# Margin notes: the sharp virtual-gate front

**The result under comment.** Electrons leave the edge of a negatively biased gate and spread over an insulating surface above a two-dimensional electron gas (2DEG). If they are the sole mobile charge on the surface, move by drift with mobility $\mu_s$, and have a local capacitance $C$ to the 2DEG, then

$$V_t=\mu_s\,(V V_x)_x ,\qquad x_f=\eta_f\sqrt{\mu_s V_0 t},\qquad \eta_f=1.616. \tag{1}$$

Subscripts $x$ and $t$ on $V$ denote derivatives. The charge ends at $x_f$, and the surface beyond is empty. The notes below supply the steps.

## Note 1. What is held fixed

The gate metal ends in a plate that rests on the insulator. Its edge is at $x=0$, the drain lies towards positive $x$, and nothing varies along the gate width. The premises are:

1. The 2DEG beyond the edge is connected to the grounded drain and stays at zero potential.
2. At zero gate bias the surface holds no mobile electrons, and its fixed charges are uniform. All potentials below are changes from that state, so the fixed charges drop out.
3. The field of the injected electrons ends on the 2DEG directly below them. Lateral variation is slow on the scale of the insulator thickness $d$, and fields above the surface and fringing fields of the plate are left out.
4. The electrons drift with constant mobility $\mu_s$. Thermal diffusion, trapping into immobile states and leakage through the insulator are left out.
5. From $t=0$ on, the plate edge supplies as many electrons as are needed to hold the adjacent surface at the gate potential $-V_0$, with $V_0>0$.

## Note 2. Why $V$ is positive although the surface is negative

Let $n(x,t)$ be the number of injected electrons per area and $q>0$ the elementary charge. The surface charge is $-qn$, and the surface potential $\psi$ is negative. Define $V=-\psi$.

By premise 3 the field in the insulator is vertical and has magnitude $V/d$. Gauss's law, applied to a flat box around the surface with no field above it, gives

$$qn=\frac{\varepsilon_r\varepsilon_0}{d}\,V=CV . \tag{2}$$

Thus $V$ measures potential and electron density at once. The 2DEG carries the opposite image charge, so its own electron density falls from $n_0$ to $n_0-n$. It remains a conducting plane as long as $n<n_0$ everywhere. Since $V$ will turn out to be largest at the plate edge, the condition is

$$V_0<V_p=\frac{qn_0}{C}. \tag{3}$$

## Note 3. Where the product $VV_x$ comes from

The lateral field is $E=-\psi_x=V_x$. Electrons move against the field, with velocity

$$v=-\mu_s E=-\mu_s V_x . \tag{4}$$

Since $V$ falls away from the plate, $V_x<0$ and $v>0$: the electrons move towards the drain. Their flux per width is $nv=-(C/q)\,\mu_s VV_x$. Conservation of electrons, $n_t+(nv)_x=0$, then reads

$$\frac Cq\,V_t-\frac Cq\,\mu_s\,(VV_x)_x=0 .$$

The capacitance cancels, which leaves the differential equation in (1). One factor $V$ is the density of carriers, and the other, $V_x$, is the field that these same carriers produce. The equation has the form of a diffusion equation with diffusivity $\mu_sV$, although thermal diffusion was left out.

The data that go with it are

$$V(0,t)=V_0,\qquad V(x,0)=0\quad (x>0). \tag{5}$$

## Note 4. Why the words "the sole mobile charge" matter

Suppose that the surface also held a uniform density $n_b$ of mobile electrons, neutralised by fixed charge. The flux would then be $-\mu_s(n+n_b)V_x$, and with $V_b=qn_b/C$ the equation would become

$$V_t=\mu_s\,[(V+V_b)V_x]_x . \tag{6}$$

Thermal diffusion leads to the same form. With the Einstein relation $D=\mu_s k_BT/q$ for non-degenerate electrons, the extra flux $-Dn_x$ equals $-(C/q)\mu_s V_T V_x$, where $V_T=k_BT/q$. So $V_T$ takes the place of $V_b$.

In (6) the diffusivity is at least $\mu_sV_b>0$. The strong maximum principle for parabolic equations with positive diffusivity then applies: a non-negative solution that vanished at one point $x>0$ at a time $t>0$ would have to vanish at all earlier times, which contradicts $V(0,t)=V_0$. Hence (6) gives $V>0$ everywhere as soon as $t>0$, and there is no sharp end.

In (1) the diffusivity drops to zero together with $V$. The empty surface does not conduct until electrons arrive, and this is what allows an end of the charge at finite distance.

## Note 5. From two variables to one

Equation (1) and the data (5) keep their form when $x$ is multiplied by $\lambda$ and $t$ by $\lambda^2$. This suggests a solution that depends on $x/\sqrt t$ alone. With the length $\ell=\sqrt{\mu_sV_0t}$, try

$$V=V_0f(\eta),\qquad \eta=x/\ell .$$

Since $\eta_t=-\eta/(2t)$ and $\eta_x=1/\ell$, the two sides of the equation are

$$V_t=-\frac{V_0}{2t}\,\eta f',\qquad
\mu_s(VV_x)_x=\frac{\mu_sV_0^2}{\ell^2}(ff')'=\frac{V_0}{t}(ff')' .$$

Equating them gives

$$(ff')'+\tfrac12\eta f'=0,\qquad f(0)=1 . \tag{7}$$

The initial condition requires $f\to0$ as $\eta\to\infty$, because $t\to0$ at fixed $x>0$ means $\eta\to\infty$. It is met if $f$ reaches zero at a finite $\eta_f$ and stays zero beyond. That this trial form is the solution, and not merely one of several, is shown in Note 9.

## Note 6. The missing condition at the front

Equation (7) is of second order and $\eta_f$ is unknown, so three conditions are needed. Two are $f(0)=1$ and $f(\eta_f)=0$. The third is that the flux vanishes at the front:

$$ff'\to0\quad\text{as}\quad \eta\to\eta_f . \tag{8}$$

Beyond the front there are no electrons and no flux. If a finite flux arrived from behind, electrons would pile up at $x_f$ with infinite density, which by (2) would mean infinite $V$.

Condition (8) fixes the slope. Integrate (7) from $\eta$ to $\eta_f$, the second term by parts:

$$-ff'-\tfrac12\eta f-\tfrac12\int_\eta^{\eta_f}f\,ds=0
\quad\Longrightarrow\quad
f'=-\frac\eta2-\frac1{2f}\int_\eta^{\eta_f}f\,ds . \tag{9}$$

Where $f>0$, the right side is negative for $\eta>0$, so $f$ decreases. The integral is therefore at most $f(\eta)(\eta_f-\eta)$, and the last term in (9) tends to zero at the front. What remains is

$$f'(\eta_f^-)=-\tfrac12\eta_f . \tag{10}$$

The profile meets the axis with a finite slope. It has a corner there, not a smooth tail.

Equation (10) also has a direct meaning. By (4), the electrons at the front move with velocity $-\mu_sV_x=\mu_sV_0\eta_f/(2\ell)$. The front itself moves with

$$\frac{dx_f}{dt}=\frac{\eta_f}{2}\sqrt{\frac{\mu_sV_0}{t}}=\frac{\mu_sV_0\,\eta_f}{2\ell}.$$

The two are equal: the front travels with the electrons that form it.

## Note 7. How the number is found without trial and error

It looks as if one had to guess $\eta_f$, integrate (7) back to $\eta=0$ and correct the guess until $f(0)=1$. A change of scale avoids this. Measure distance backwards from the front and put

$$z=1-\frac{\eta}{\eta_f},\qquad f=\eta_f^2\,g(z).$$

Each derivative with respect to $\eta$ gives a factor $-1/\eta_f$. In (7) the first term becomes $\eta_f^2(gg')'$ and the second becomes $-\tfrac12\eta_f^2(1-z)g'$. The unknown $\eta_f$ cancels. Because $2gg'=(g^2)'$,

$$(g^2)''=(1-z)g',\qquad g(0)=0,\qquad g'(0)=\tfrac12 , \tag{11}$$

where the last condition is (10). All data now sit at $z=0$. The condition at the plate edge, $f(0)=\eta_f^2g(1)=1$, then yields

$$\eta_f=\frac1{\sqrt{g(1)}} . \tag{12}$$

Insert the power series $g=\sum_{k\ge1}a_kz^k$ with $a_1=\tfrac12$. The coefficient of $z^{k-1}$ in (11) gives

$$k(k+1)\sum_{i=1}^{k}a_ia_{k+1-i}=k\,a_k-(k-1)a_{k-1}.$$

For $k\ge2$ the terms $i=1$ and $i=k$ together contribute $2a_1a_k=a_k$ to the sum. Solving for $a_k$,

$$k^2a_k=-(k-1)a_{k-1}-k(k+1)\sum_{i=2}^{k-1}a_ia_{k+1-i}. \tag{13}$$

The first results are $a_2=-\tfrac18$ and $a_3=2^{-4}/3^2$. For $k=2$ the sum in (13) is empty.

## Note 8. Why the series may be trusted up to the plate edge

The value $g(1)$ is needed, so the series must converge at $z=1$. The claim is

$$|a_k|\le\frac{2^{-k-1}}{k^2}\qquad(k\ge3). \tag{14}$$

For $k=3$ it holds with equality. Let $k\ge4$ and assume (14) for all smaller indexes from 3 on. Take the terms $i=2$ and $i=k-1$ out of the sum in (13). They contribute $2a_2a_{k-1}=-\tfrac14a_{k-1}$, so that

$$k^2a_k=\tfrac14(k^2-3k+4)\,a_{k-1}-k(k+1)\sum_{i=3}^{k-2}a_ia_{k+1-i}.$$

*First term.* For $k\ge3$ one has $k^2-3k+4\le(k-1)^2$. With (14) for $a_{k-1}$, the first term is at most $\tfrac14\,2^{-k}$, which is half of $2^{-k-1}$.

*Second term.* Write $m=k+1$ and $j=m-i$. From $1/(ij)=(1/i+1/j)/m$ follows

$$\frac1{i^2j^2}\le\frac2{m^2}\left(\frac1{i^2}+\frac1{j^2}\right).$$

Moreover $\sum_{i\ge3}1/i^2<\sum_{i\ge3}1/[i(i-1)]=\tfrac12$. The sum of $1/(i^2j^2)$ is therefore less than $2/m^2$. Each product $a_ia_j$ carries the factor $2^{-i-1}2^{-j-1}=2^{-k-3}$, so the second term is at most

$$k(k+1)\,2^{-k-3}\,\frac{2}{(k+1)^2}<2^{-k-2},$$

which is again half of $2^{-k-1}$. The two halves together prove (14).

The series thus converges at $z=1$. If it is cut after $k=N\ge2$, the error of $g(1)$ is less than $2^{-N-1}/(N+1)^2$. With $N=10$ the sum is $g(1)=0.382869$, and (12) with this error bound places $\eta_f$ between 1.61611 and 1.61614.

The bound also shows that $g$ is positive. For $0<z\le1$ the terms from $k=3$ on add up to at most $z^3/72$ in magnitude, while the first two give $z/2-z^2/8\ge 3z/8$. Hence $g>0$ behind the front, as Note 6 assumed.

The relative distance $x/x_f=1-z$ runs from the plate edge to the front in the plot, which shows the profile $V/V_0=g(z)/g(1)$ and its tangent at the front. In these scaled variables the curve is the same for every $t>0$, $V_0$ and $\mu_s$. The profile reaches zero with the finite slope of the tangent, and towards the plate edge it bends below this line, which would end at 1.31 instead of 1.

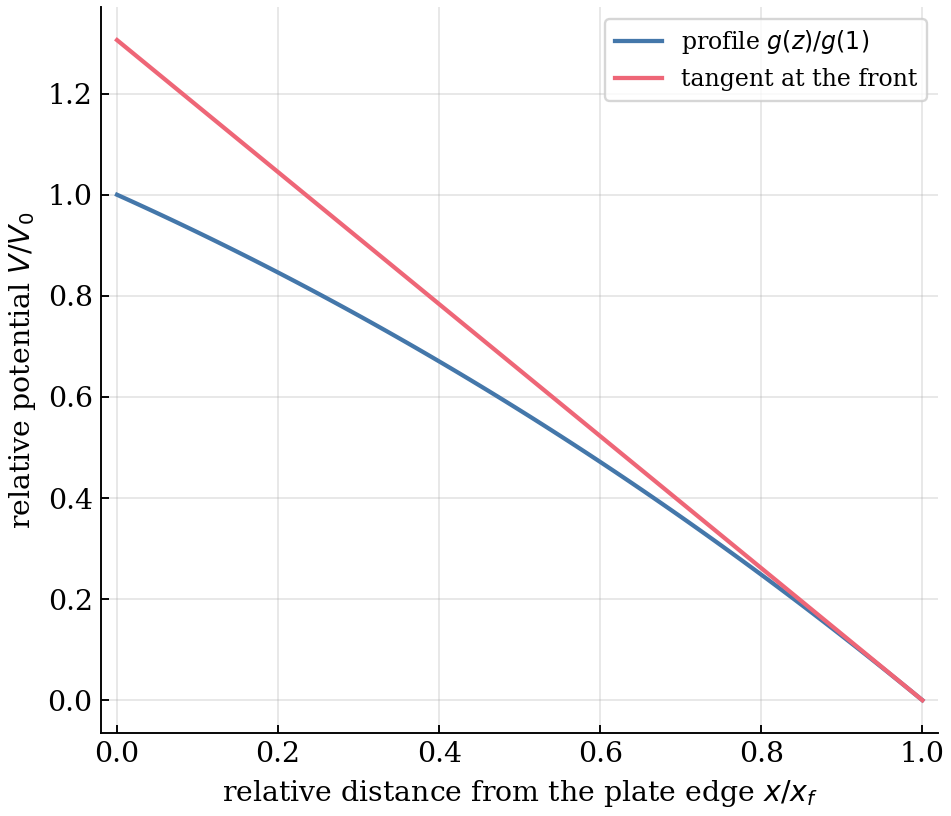

**A cross-check by moments.** Multiply (7) by $\eta$ and integrate from 0 to $\eta_f$. By parts, with (8) and $f(\eta_f)=0$, the first term gives $-\int ff'\,d\eta=\tfrac12$ and the second gives $-\int\eta f\,d\eta$. So

$$\int_0^{\eta_f}\eta f\,d\eta=\tfrac12
\quad\Longrightarrow\quad
\eta_f=\left[2\int_0^1(1-z)\,g\,dz\right]^{-1/4}. \tag{15}$$

This uses the first moment of the whole profile instead of its end value. It returns 1.61613.

## Note 9. Why no other solution competes

At the front $V_x$ jumps, so (1) cannot hold there point by point. It holds in the integrated sense: $V$ and the flux $-\mu_sVV_x$ are continuous, and the equation is satisfied on both sides. This is a weak solution. It remains to show that there is no second one.

Consider two non-negative, bounded weak solutions $V_1,V_2$ with the data (5). Up to a time $T$, let both vanish beyond some finite distance, and let $(V_i^2)_x$ be square-integrable over $x>0$, $0<t<T$. The solution found above belongs to this class, because the integral of $[(V^2)_x]^2$ over $x$ is proportional to $1/\ell$, hence to $t^{-1/2}$, which is integrable in time.

Put $w=V_1^2-V_2^2$. Subtract the two equations, each written as $V_t=\tfrac12\mu_s(V^2)_{xx}$, multiply by

$$\varphi(x,t)=\int_t^T w(x,s)\,ds ,$$

and integrate by parts. The boundary terms vanish, since $\varphi=0$ at $x=0$, at $t=T$ and at large $x$, and since $V_1=V_2=0$ at $t=0$. With $\varphi_t=-w$ the result is

$$-\int_0^T\!\!\int_0^\infty (V_1-V_2)\,w\,dx\,dt
=\frac{\mu_s}{2}\int_0^\infty\!\!\int_0^T w_x(x,t)\int_t^T w_x(x,s)\,ds\,dt\,dx .$$

The double time integral covers half of a square on which the integrand is symmetric, so it equals $\tfrac12\big(\int_0^Tw_x\,dt\big)^2$. The right side is therefore not negative. On the left, $(V_1-V_2)w=(V_1-V_2)^2(V_1+V_2)\ge0$, so the left side is not positive. Both sides must be zero, and $V_1=V_2$.

Within this class the similarity solution is the solution, and (1) is proved.

## Note 10. From the front to the on-resistance

Let the gate be switched on after a time $t$, and consider the moment before the surface electrons have moved. Where they sit, the 2DEG density is still $n_0-n$ by Note 2. This stretch is the virtual gate.

Take a small drain current, so that it does not alter the densities, and a channel mobility that does not depend on density. The resistance of a strip $dx$ is then proportional to $dx/(n_0-n)$. Let the access region have length $L>x_f$ and resistance $R_0$ without injected charge. By (2) and (3), $n/n_0=rF(z)$ with $r=V_0/V_p$ and $F(z)=g(z)/g(1)$. Subtracting the uncharged value gives

$$\frac{\Delta R}{R_0}=\frac1L\int_0^{x_f}\left(\frac{n_0}{n_0-n}-1\right)dx=\frac{x_f}{L}\int_0^1\frac{rF}{1-rF}\,dz . \tag{16}$$

The integral does not depend on time. While $x_f<L$, the added resistance grows as $\sqrt t$, like the front.

## Note 11. A power HEMT at −20 V for 1000 s

The device is a model, and its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| surface mobility $\mu_s$ | 10⁻¹¹ cm²/(V s) |
| insulator thickness $d$ | 200 nm |
| relative permittivity $\varepsilon_r$ | 7 |
| 2DEG density $n_0$ | 10¹³ cm⁻² |
| access length $L$ | 15 µm |
| temperature $T$ | 300 K |

*Is the 2DEG still there?* Equation (3) gives $V_p=51.7$ V, which exceeds $V_0=20$ V. At the plate edge the injected density is 3.87 × 10¹² cm⁻², a fraction $r=0.387$ of $n_0$. The 2DEG is thinned but not emptied.

*How far does the charge reach?* The length scale is $\ell=\sqrt{\mu_sV_0t}=4.47$ µm, and

$$x_f=\eta_f\,\ell=7.23\ \text{µm}.$$

This is less than $L$, so the drain has not been reached, and more than ten times $d$, in line with premise 3 for the profile as a whole.

*What about thermal diffusion?* By Note 4, the ratio of diffusive to drift flux is $V_T/V$. At the plate edge it is 0.0013. It rises to one where $V$ has fallen to $V_T=25.9$ mV, so the sharp corner itself belongs to the drift model.

*What does the channel notice?* Equation (16) gives $\Delta R/R_0=14.2$ %. In this model, 1000 s at −20 V leave a virtual gate 7.23 µm long, which raises the access resistance by that amount at the moment of turn-on.